# Choosing memory for a Lanczos calculation

The Lanczos method finds the lowest energy $E_0$ of a very large matrix by building a basis, one vector per step, and taking the lowest energy $\theta$ available within it. Keeping every vector allows each new one to be made orthogonal to all the others, but the number of steps $m$ then sets the memory. For 36 spins with zero total magnetization, a vector has $N\approx9.1\times10^9$ components and fills 0.0726 TB.

How much memory to reserve depends on the relative gap $\gamma=(E_1-E_0)/(E_{\max}-E_1)$, where $E_1$ is the second-lowest level and $E_{\max}$ the highest. The curves are calculated in exact arithmetic for a model spectrum: one ground level, with all other levels spread evenly above it. The start vector has a ground-state weight of $1/N$, the average for a random start.

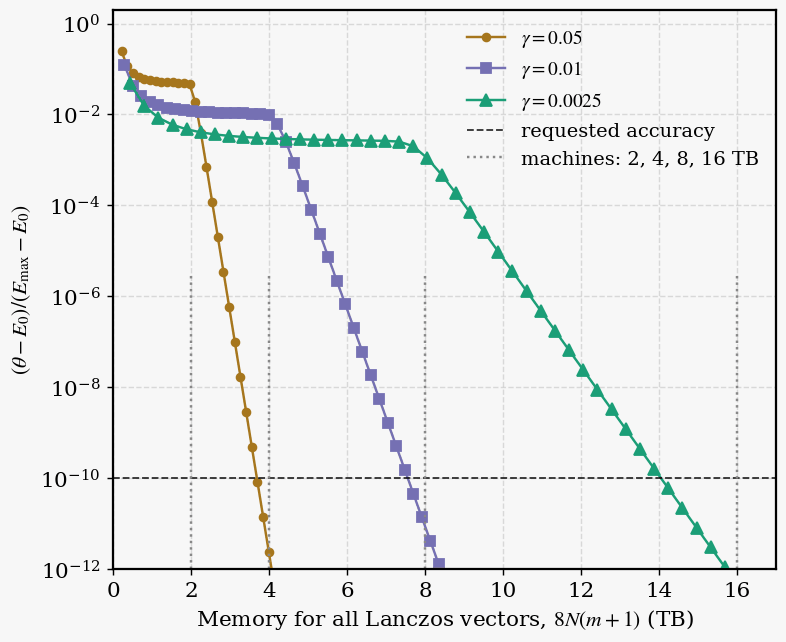

Each curve has a shelf and then a steep descent. Compare the height of each shelf with its $\gamma$ in the legend: the error there is close to the gap itself, so $\theta$ has settled near $E_1$. An energy that has stopped changing may therefore belong to the wrong level.

The shelf lasts while the ground state is being amplified out of the random start. For small $\gamma$, each step raises its relative weight by a factor of about $e^{4\sqrt\gamma}$. At $\gamma=0.01$, making up the initial factor of $N$ takes about

$$m\approx\frac{\ln N}{4\sqrt\gamma}=\frac{22.9}{0.4}\approx57$$

steps, or $58\times0.0726\approx4.2$ TB. This is where the blue curve bends. Beyond the bend, the same amplification reduces the error exponentially.

Memory below the bend thus buys almost no accuracy. For the blue case, moving from the 4 TB machine to the 8 TB one lowers the error by about nine powers of ten.

To choose a machine, follow the curve for your gap down to the dashed line, then take the next dotted line to the right. For the teal curve, also try a looser target: continue the 8 TB line upwards to the curve. Even an error of $10^{-4}$ is out of reach on that machine, so giving up six powers of ten in accuracy does not save the purchase.

For a gap between those drawn, use the factor $1/\sqrt\gamma$. With $\gamma=0.005$, the blue requirement of about 7.5 TB grows by nearly $\sqrt2$, to a little over 10 TB. Of the machines marked, only the largest will do.

Leave a margin as well. A start with ten times less ground-state weight costs the blue case $\ln10/0.4\approx6$ more steps, or 0.4 TB, which nearly fills the 8 TB machine before any other data are stored. A real lattice, whose levels are not evenly spread, may need a different number of steps.